# Matrix product states by successive SVD: ranks and parameter counts

## 1. On the premises

Take $K\ge2$ orthonormal spatial orbitals in a fixed order $1,\dots,K$. Orbital $k$ has four occupations $s_k\in\{0,\alpha,\beta,\alpha\beta\}$, created by

$$O_k^{0}=1,\qquad O_k^{\alpha}=a^\dagger_{k\alpha},\qquad O_k^{\beta}=a^\dagger_{k\beta},\qquad O_k^{\alpha\beta}=a^\dagger_{k\alpha}a^\dagger_{k\beta}.$$

The $4^K$ determinants $|s_1\dots s_K\rangle=O_1^{s_1}\cdots O_K^{s_K}|\mathrm{vac}\rangle$ are an orthonormal basis of the Fock space. A normalised state is

$$|\Psi\rangle=\sum_{s_1,\dots,s_K}C_{s_1\dots s_K}\,|s_1\dots s_K\rangle .$$

A matrix product state (MPS) with open ends is a representation

$$C_{s_1\dots s_K}=A_1^{s_1}A_2^{s_2}\cdots A_K^{s_K},\tag{1}$$

where $A_k^{s}$ is a $D_{k-1}\times D_k$ matrix and $D_0=D_K=1$, so that the product is a number. The $D_k$ are the bond dimensions. No Hamiltonian enters the premises, and the particle number is left free until comment 8. A parameter means one complex entry, and normalisation is not subtracted from any count.

## 2. On "cut the chain after orbital $k$"

Collect $(s_1\dots s_k)$ into a row index and $(s_{k+1}\dots s_K)$ into a column index. The coefficients then form a $4^k\times4^{K-k}$ matrix $C^{[k]}$. In the chosen operator order every determinant is a string of left operators followed by a string of right operators, so this regrouping moves no operator and produces no fermionic sign.

The singular value decomposition (SVD) of $C^{[k]}$ writes the state as a sum of products of orthonormal left and right states. This is the Schmidt decomposition. Its coefficients are the nonzero singular values $\sigma_{k,1}\ge\sigma_{k,2}\ge\dots$, and their number is the Schmidt rank $r_k$. A rank exceeds neither the number of rows nor the number of columns, so

$$r_k=\operatorname{rank}C^{[k]}\le\min\left(4^k,\,4^{K-k}\right).\tag{2}$$

## 3. On "decompose, reshape and repeat"

The repetition is an induction on the statement

$$C^{[k]}=L_kW_k,\qquad L_k^\dagger L_k=\mathbb 1_{D_k},\tag{3}$$

where $L_k$ is $4^k\times D_k$ and $W_k$ is $D_k\times4^{K-k}$. It holds for $k=0$ with $L_0=1$ and $W_0$ the single row of all coefficients.

Suppose it holds for $k-1$. Move $s_k$ from the column index of $W_{k-1}$ to the row index, which defines a $4D_{k-1}\times4^{K-k}$ matrix

$$(M_k)_{(\mu s_k),(s_{k+1}\dots s_K)}=(W_{k-1})_{\mu,(s_k\dots s_K)} .$$

The same move turns $C^{[k-1]}$ into $C^{[k]}$. Since $L_{k-1}$ does not act on $s_k$,

$$C^{[k]}=(L_{k-1}\otimes\mathbb 1_4)\,M_k .\tag{4}$$

Now take the SVD $M_k=U_k\Sigma_kV_k^\dagger$, keep all nonzero singular values, and call their number $D_k$. Define

$$(A_k^{s})_{\mu\nu}=(U_k)_{(\mu s),\nu},\qquad L_k=(L_{k-1}\otimes\mathbb 1_4)\,U_k,\qquad W_k=\Sigma_kV_k^\dagger .\tag{5}$$

Insertion in (4) gives $C^{[k]}=L_kW_k$. Also $L_k^\dagger L_k=U_k^\dagger(L_{k-1}^\dagger L_{k-1}\otimes\mathbb 1_4)U_k=U_k^\dagger U_k=\mathbb 1$. Thus (3) holds for $k$.

By (5), the row of $L_k$ labelled $(s_1\dots s_k)$ is the row $(s_1\dots s_{k-1})$ of $L_{k-1}$ multiplied by $A_k^{s_k}$. It therefore equals $A_1^{s_1}\cdots A_k^{s_k}$. After $K-1$ steps the remainder $W_{K-1}$ has four columns. Naming them $A_K^{s}$ turns (3) into (1). No nonzero singular value was dropped, so every state has an exact MPS. The condition $U_k^\dagger U_k=\mathbb 1$ reads $\sum_sA_k^{s\dagger}A_k^{s}=\mathbb 1$, which is called the left-canonical form.

## 4. On "the bond dimension is the Schmidt rank"

The sweep decomposes $M_k$, whereas the Schmidt rank is defined through $C^{[k]}$. Equation (4) connects them:

$$C^{[k]\dagger}C^{[k]}=M_k^\dagger\,(L_{k-1}^\dagger L_{k-1}\otimes\mathbb 1_4)\,M_k=M_k^\dagger M_k .$$

The two matrices have the same nonzero singular values. The diagonal of $\Sigma_k$ therefore holds the Schmidt coefficients of the whole state, and

$$D_k=r_k\le\min\left(4^k,\,4^{K-k}\right)\tag{6}$$

at every cut.

No other construction gives a smaller bond. In any MPS (1), multiply out the first $k$ matrices and the last $K-k$ matrices separately. This writes $C^{[k]}=XY$ with $X$ having $D_k$ columns, so $r_k\le D_k$. The sweep thus reaches the smallest possible dimension on all bonds at once.

## 5. On "count the parameters"

Orbital $k$ carries four matrices of size $D_{k-1}\times D_k$, so the number of stored entries is

$$P=\sum_{k=1}^{K}4D_{k-1}D_k .\tag{7}$$

Let $K$ be even and let every bond reach the bound (6). For $k\le K/2$, orbital $k$ holds $4\cdot4^{k-1}\cdot4^k=4^{2k}$ entries, and the right half mirrors the left. The geometric sum gives

$$P_{\rm full}=2\sum_{k=1}^{K/2}4^{2k}=\frac{32}{15}\left(4^K-1\right).\tag{8}$$

This is more than the $4^K$ coefficients that it represents. The excess comes from the substitution

$$A_k^s\to G_{k-1}^{-1}A_k^sG_k,\qquad G_0=G_K=1,$$

with invertible $D_k\times D_k$ matrices $G_k$, which cancel in (1). This gauge transformation sends $L_k$ to $L_kG_k$. The columns of $L_k$ are independent, so different choices of the $G_k$ give different sets of matrices for the same state. Hence $D_k^2$ parameters per bond are redundant. The central bond occurs once and the others occur in mirror pairs, so

$$P_{\rm full}-\sum_{k=1}^{K-1}D_k^2=2\sum_{k=1}^{K/2}4^{2k}-\left(2\sum_{k=1}^{K/2-1}4^{2k}+4^K\right)=4^K .$$

The gauge freedom accounts for the whole excess.

## 6. On "about $4KD^2$"

Impose a cap $D$, so that the bond dimensions are at most $\min(D,4^k,4^{K-k})$, and let $P(D)$ be the count (7) at these values. Each term is at most $4D^2$, which gives $P(D)\le4KD^2$.

To include the ends of the chain, define the integer $m$ by $4^m\le D<4^{m+1}$ and suppose $K\ge2m+2$. At each end, the first $m$ orbitals are unaffected by the cap and hold $\sum_{k=1}^m4^{2k}=4^2(4^{2m}-1)/(4^2-1)$ entries together. The next orbital joins a bond of dimension $4^m$ to one of dimension $D$ and holds $4\cdot4^mD$ entries. The remaining $K-2m-2$ orbitals hold $4D^2$ each. Therefore

$$P(D)=4(K-2m-2)D^2+8\cdot4^mD+\frac{32}{15}\left(4^{2m}-1\right).\tag{9}$$

The last two terms are not negative, so

$$1-\frac{2m+2}{K}\le\frac{P(D)}{4KD^2}\le1 .$$

The estimate $4KD^2$ is thus an upper bound, and its relative error tends to zero as $K/(m+1)$ grows.

## 7. On what the cap costs

Run the sweep again, keeping at most the $D$ largest singular values at each step and not renormalising. Let $\varepsilon_k$ be the sum of the squares of those dropped at step $k$.

The matrices $L_k$ still have orthonormal columns. Let $\Pi_k$ be the projector that acts as $L_kL_k^\dagger$ on the first $k$ orbitals and as the identity on the rest, with $\Pi_0=\mathbb 1$. By induction, $M_k=(L_{k-1}^\dagger\otimes\mathbb 1_4)C^{[k]}$ and $W_k=U_k^\dagger M_k=L_k^\dagger C^{[k]}$. The state after step $k$ is therefore $\Pi_k\Psi$, and the final state is $\Psi_D=\Pi_{K-1}\Psi$.

By (5) the range of $\Pi_k$ lies inside that of $\Pi_{k-1}$. The terms of

$$\Psi-\Psi_D=\sum_{k=1}^{K-1}(\Pi_{k-1}-\Pi_k)\Psi$$

are consequently orthogonal to one another. Term $k$ is the part dropped at step $k$ and has squared norm $\varepsilon_k$. Hence

$$\|\Psi-\Psi_D\|^2=\sum_{k=1}^{K-1}\varepsilon_k .\tag{10}$$

To relate this to the original state, define the Schmidt tails $\tau_k=\sum_{\mu>D}\sigma_{k,\mu}^2$. Multiplication by $L_{k-1}^\dagger\otimes\mathbb 1_4$, whose operator norm is one, raises no singular value, so $\varepsilon_k\le\tau_k$. On the other hand, $\Psi_D$ has rank at most $D$ at each cut. By the Eckart–Young theorem its squared distance from $\Psi$ is at least $\tau_k$. Together,

$$\max_k\tau_k\le\|\Psi-\Psi_D\|^2\le\sum_{k=1}^{K-1}\tau_k .$$

The capped sweep reproduces the state if and only if $D\ge r_k$ at every cut.

## 8. On "use the conservation of $N$ and $S_z$"

Now let $\Psi$ have $N$ electrons and $S_z=\hbar M_S$, so that $N_\alpha=N/2+M_S$ and $N_\beta=N/2-M_S$ are fixed. Choosing the occupied orbitals for each spin gives

$$N_{\rm det}=\binom K{N_\alpha}\binom K{N_\beta}\tag{11}$$

determinants. A row of $C^{[k]}$ with $a$ electrons of spin $\alpha$ and $b$ of spin $\beta$ has zeros in all columns except those with $N_\alpha-a$ and $N_\beta-b$ electrons. After rows and columns are sorted, $C^{[k]}$ is block diagonal. The block of sector $(a,b)$ has

$$\ell_k(a,b)=\binom ka\binom kb,\qquad \rho_k(a,b)=\binom{K-k}{N_\alpha-a}\binom{K-k}{N_\beta-b}$$

rows and columns, respectively. A binomial coefficient is taken as zero when its lower index is negative or exceeds the upper one. Vandermonde's identity, applied to each spin, gives $\sum_{a,b}\ell_k\rho_k=N_{\rm det}$: each determinant occupies one position in one block.

The rank of a block diagonal matrix is the sum of the ranks of its blocks, so

$$r_k\le R_k=\sum_{a,b}\min\left[\ell_k(a,b),\,\rho_k(a,b)\right].\tag{12}$$

This bound cannot be improved from $N$ and $S_z$ alone. The entries of a block are independent coefficients, so a minor of maximal size is a nonzero polynomial in them. The product of one such minor from every block at every cut is again a nonzero polynomial, and its zeros form a set of measure zero. Almost every state with the given $N_\alpha,N_\beta$ therefore has $r_k=R_k$ at all cuts.

The ranks are the same if the determinants are written with all $\alpha$ operators in front of all $\beta$ operators. Reaching the order of comment 1 moves each $\beta$ operator of orbital $j$ past the $\alpha$ operators of orbitals $i>j$. With occupation numbers $n_{i\alpha}$ and $n_{j\beta}$, the sign is $(-1)^{\theta}$, where

$$\theta=\sum_{i>j}n_{i\alpha}n_{j\beta}=\theta_{\rm left}+\theta_{\rm right}+(N_\alpha-a)\,b .$$

Here $\theta_{\rm left}$ and $\theta_{\rm right}$ collect the pairs lying on one side of the cut. The first and third terms are fixed by the row, and the second by the column. Changing the signs of whole rows and columns leaves the singular values unchanged.

## 9. On whether the symmetry lowers the rank

The substitution $a\to N_\alpha-a$, $b\to N_\beta-b$ in (12) shows that $R_{K-k}=R_k$, so it suffices to take $k\le K/2$. Since $\sum_{a,b}\ell_k=4^k$, we have $R_k\le4^k$, with equality precisely when $\rho_k\ge\ell_k$ in every sector. Define

$$n_0=\min(N_\alpha,\,N_\beta,\,K-N_\alpha,\,K-N_\beta).$$

Suppose first that $k\le n_0$. Split the $K-k$ right orbitals into groups of $k$ and $K-2k$, apply Vandermonde's identity and keep the term $j=k-a$:

$$\binom{K-k}{N_\alpha-a}=\sum_j\binom kj\binom{K-2k}{N_\alpha-a-j}\ge\binom k{k-a}\binom{K-2k}{N_\alpha-k}\ge\binom ka .$$

The last step uses $0\le N_\alpha-k\le K-2k$, which follows from $k\le n_0$. The same holds for spin $\beta$. Thus $\rho_k\ge\ell_k$ in every sector, and $R_k=4^k$.

Suppose instead that $k>n_0$. Then for one spin $\gamma$ either $k>N_\gamma$ or $N_\gamma>K-k$. In the first case, a left configuration with $k$ electrons of that spin has too many to be completed. In the second, a left configuration with none leaves more than the right orbitals can hold. Either way some sector has $\ell_k>0$ and $\rho_k=0$, so $R_k<4^k$. For all cuts, therefore,

$$R_k<\min\left(4^k,4^{K-k}\right)\quad\Longleftrightarrow\quad\min(k,K-k)>n_0 .\tag{13}$$

At half filling with $M_S=0$ we have $N_\alpha=N_\beta=n_0=K/2$. No cut satisfies (13), and conservation of $N$ and $S_z$ leaves the bound (6) unchanged on every bond.

## 10. On what the symmetry saves in storage

Give the occupations $0,\alpha,\beta,\alpha\beta$ the labels $q(s)=(0,0),(1,0),(0,1),(1,1)$. Suppose each index $\mu$ of bond $k-1$ has a definite label $q(\mu)=(a,b)$, as is true of bond $0$ with label $(0,0)$. Then $M_k$ is block diagonal in $q(\mu)+q(s)$. Taking the SVD block by block gives each new index $\nu$ a definite label, with

$$(A_k^s)_{\mu\nu}=0\quad\text{unless}\quad q(\nu)=q(\mu)+q(s).$$

The entries that vanish by this rule need no storage.

Take even $K$, $N_\alpha=N_\beta=K/2$ and a state that reaches (12). By comment 9, bond $k\le K/2$ has $\ell_k(a,b)$ indices in sector $(a,b)$. Orbital $k$ then holds

$$\sum_{a,b}\ell_k(a,b)\left[\ell_{k-1}(a,b)+\ell_{k-1}(a-1,b)+\ell_{k-1}(a,b-1)+\ell_{k-1}(a-1,b-1)\right]$$

allowed entries. Pascal's rule, applied once for each spin, turns the bracket into $\ell_k(a,b)$. With $\sum_a\binom ka^2=\binom{2k}k$ the sum becomes $\binom{2k}k^2$. Adding the mirror half gives

$$P_{\rm block}=2\sum_{k=1}^{K/2}\binom{2k}k^2 .\tag{14}$$

Gauge matrices that preserve the labels are block diagonal and have $\sum_{a,b}\ell_k^2=\binom{2k}k^2$ entries on bond $k$ and on its mirror image. Subtracting them, with the central bond counted once, leaves $\binom K{K/2}^2=N_{\rm det}$. The two central orbitals each hold $N_{\rm det}$ entries, so $P_{\rm block}\ge2N_{\rm det}$. At these maximal ranks the MPS is larger than the determinant expansion even in block form.

A fixed cap changes the comparison. The coefficient $\binom K{K/2}$ is the largest of $K+1$ terms that sum to $2^K$, so $N_{\rm det}\ge4^K/(K+1)^2$. This grows exponentially with $K$, whereas $P(D)\le4KD^2$ grows linearly, at the price of the error (10).

## 11. On "the" Schmidt rank of a state

The rank depends on the order of the orbitals as well as on the state. For even $K$, group the orbitals into pairs $(u_j,v_j)$ and form the model state

$$|\Phi\rangle=\prod_{j=1}^{K/2}\left(c_1a^\dagger_{u_j\alpha}a^\dagger_{u_j\beta}+c_2a^\dagger_{v_j\alpha}a^\dagger_{v_j\beta}+c_3a^\dagger_{u_j\alpha}a^\dagger_{v_j\beta}+c_4a^\dagger_{u_j\beta}a^\dagger_{v_j\alpha}\right)|\mathrm{vac}\rangle,$$

with four nonzero coefficients satisfying $\sum_i|c_i|^2=1$. It has $N_\alpha=N_\beta=K/2$. Each factor is even in the fermion operators, so the factors commute. Within a factor, each of the four occupations of $u_j$ occurs with a different occupation of $v_j$.

In the order $u_1,v_1,u_2,v_2,\dots$, a cut between pairs has rank 1 and a cut through a pair has rank 4. Equation (7) gives $P=4^2K$.

In the order $u_1,\dots,u_{K/2},v_1,\dots,v_{K/2}$, the matrix at the central cut has one nonzero entry in each row and each column. Its rank is $4^{K/2}$, the largest value that (6) allows.

## 12. Numerical illustration: Cr₂ in CAS(12,12)

Take a complete active space for Cr₂ with 12 electrons in 12 spatial orbitals. The rank bounds below and the counts at maximal rank depend on $K$, $N_\alpha$ and $N_\beta$ alone. The bounds $R_k$ give the bond dimensions needed to represent an arbitrary state with these $N_\alpha$ and $N_\beta$, and no particular such state has larger Schmidt ranks.

The Fock space has 1.68 × 10⁷ basis states. For $M_S=0$ there are 6 electrons of each spin, and (11) gives 853776 determinants. For the component with $M_S$ = 2, the numbers are $N_\alpha$ = 8 and $N_\beta$ = 4, with 245025 determinants. The rank bounds (6) and (12) follow, with cuts $k$ and $K-k$ having equal values.

| Cut $k$ | Bound (6) | $R_k$ for $M_S=0$ | $R_k$ for $M_S$ = 2 |
|---|---|---|---|
| 1 | 4 | 4 | 4 |
| 2 | 16 | 16 | 16 |
| 3 | 64 | 64 | 64 |
| 4 | 256 | 256 | 256 |
| 5 | 1024 | 1024 | 742 |
| 6 | 4096 | 4096 | 1093 |

As (13) requires, the $M_S=0$ column equals the unrestricted bound. The last column has $n_0$ = 4 and falls below that bound at cuts 5 and 6.

For $M_S=0$ at maximal ranks, (8) gives 3.58 × 10⁷ entries, which is 41.9 times the number of determinants. Block storage (14) reduces this to 1.85 × 10⁶ entries, or 2.16 times the number of determinants. Removing the 991464 gauge parameters leaves 853776, the number of determinants itself.

With a cap and without block storage, (9) gives the following counts, compared with $N_{\rm det}$ for $M_S=0$.

| Cap $D$ | $4KD^2$ | $P(D)$ | $P(D)/N_{\rm det}$ |
|---|---|---|---|
| 50 | 120000 | 66944 | 0.0784 |
| 100 | 480000 | 219936 | 0.258 |
| 250 | 3.00 × 10⁶ | 1.14 × 10⁶ | 1.33 |
| 1000 | 4.80 × 10⁷ | 1.02 × 10⁷ | 11.9 |

The estimate $4KD^2$ stays below $N_{\rm det}$ up to $D$ = 133. Solving the quadratic equation $P(D)=N_{\rm det}$ with $m=3$ shows that the actual count stays below it up to $D$ = 214. That cap is a fraction 0.0522 of the central rank 4096 that almost every $M_S=0$ state of this space has.

Counting the entries (7) under a cap, as in comment 6, gives the curve $P(D)$, plotted for $K$ = 12 without block storage together with its upper bound $4KD^2$. The count passes $N_{\rm det}$ just above $D$ = 214 and falls further below the estimate as more bonds are limited by (6) rather than by the cap. From $D$ = 4096 on, the cap restricts no bond and the count stays at $P_{\rm full}$, while the estimate keeps growing.

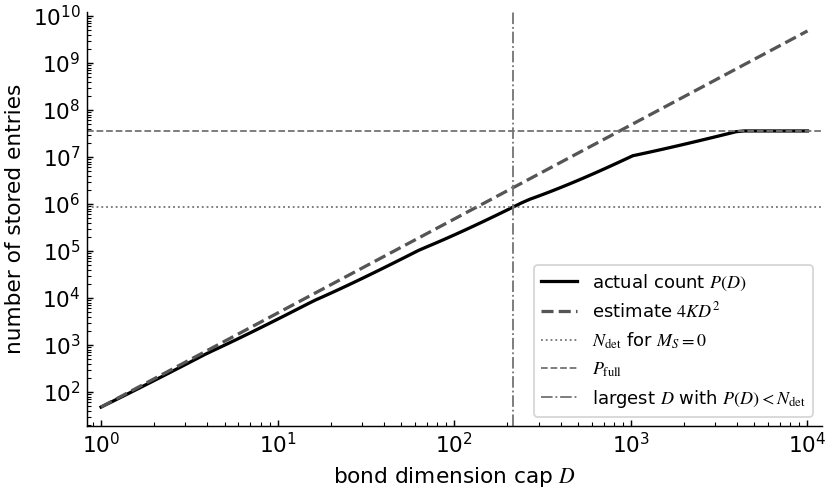

The model state $\Phi$ of comment 11 lies in this same space. With partner orbitals adjacent it is represented exactly by 192 entries and bonds of dimension at most 4. With partners in opposite halves of the chain it needs the full central dimension 4096.